The next calculation should relax a spin state in which the pair terms vanish: ↑ ↑ → ←, repeated along the chain. The case for it comes from the two edges of panel (c).

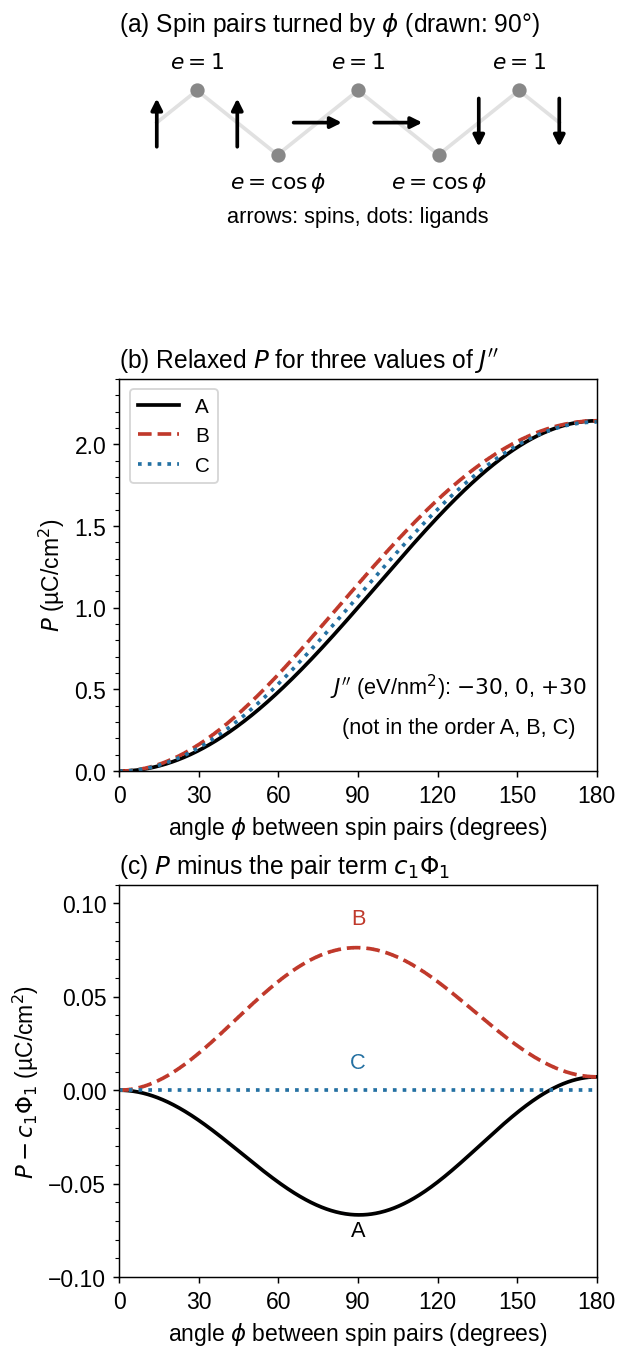

The curves come from a classical model of a buckled chain with illustrative parameters, its ligands relaxed at fixed spins. Each bond has $e_i=\mathbf S_i\cdot\mathbf S_{i+1}$, and its ligand displacement $u_i$ costs an extra $\tfrac12J''u_i^2e_i$. Panel (c) removes the pair term $c_1\Phi_1=c_1(1-\cos\phi)/2$. What remains at first order in $J''$ follows $\sin^2\phi$, so the curves for opposite $J''$ separate in the middle and meet again at 180°. Their shared offset there is even in $J''$. This is the missing column of a collinear fit made visible: with $e_i^2=1$ on every bond, the alternating sum of $e_i^2$ is zero, whatever its coefficient.

At 90° only the $e=1$ ligands are pushed directly by the spins. Positive $J''$ stiffens them and lowers $P$, which identifies the $+30$ curve. For that curve, read

$$D=P(90^\circ)-\tfrac12P(180^\circ)$$

from panel (c): the value at 90° minus half the value at the right edge. The pair term cancels.

$D$ still mixes two coefficients, $c_b$ for $e_i^2$ and $c_c$ for $e_ie_{i+2}$. In panel (a), all upper bonds are alike and all lower bonds are alike, so $e_i^2=e_ie_{i+2}$ at every $\phi$. To leading order $D=(c_b+c_c)/2$, and a finer grid in $\phi$ would not separate them.

**Runs, in one eight-spin cell without spin-orbit coupling, ions relaxed at fixed spin directions**

1. Pairs turned by 90°, and pairs turned by 180°. These give $D$.
2. The state ↑ ↑ → ←, with its parallel and antiparallel bonds on upper ligands. There $e$ alternates between $+1$ and $-1$; on lower ligands $e=0$. The first- and third-neighbour pair sums vanish, leaving $P_0=(c_b-c_c)/2$.
3. The same spins shifted by one site. With isotropic exchange only, $P$ must reverse exactly; any part that does not is numerical offset.

**Expected result**

For $J''=+30$ eV/nm², the leading-order coefficients $c_b=-0.123$ and $c_c=-0.018$ µC/cm² give $P_0\approx-0.053$ µC/cm². Compare this with your reading of $D$: the difference $D-P_0$ is $c_c$, the part carried by elastic coupling between ligands. Independent ligands would make the two numbers equal at this order.

With an independent uncertainty of 0.002 µC/cm² per polarization, $D-P_0$ is uncertain by $0.002\sqrt{1+\tfrac14+1}=0.003$ µC/cm², one sixth of the expected $c_c$.

**Before moving to a first-principles cell**

Keep spin-orbit coupling off there too: through $\mathbf S_i\times\mathbf S_{i+1}$ it can give ↑ ↑ → ← a real polarization that does not reverse in run 3.

Add collinear states to fix the third-neighbour pair coefficient. It is zero in this model but would enter $D$ in a material. If $P_0$ is nonzero there, four-spin terms are the first suspects, but $J''$ is not their only source: an anharmonic ligand potential also contributes to $c_b$.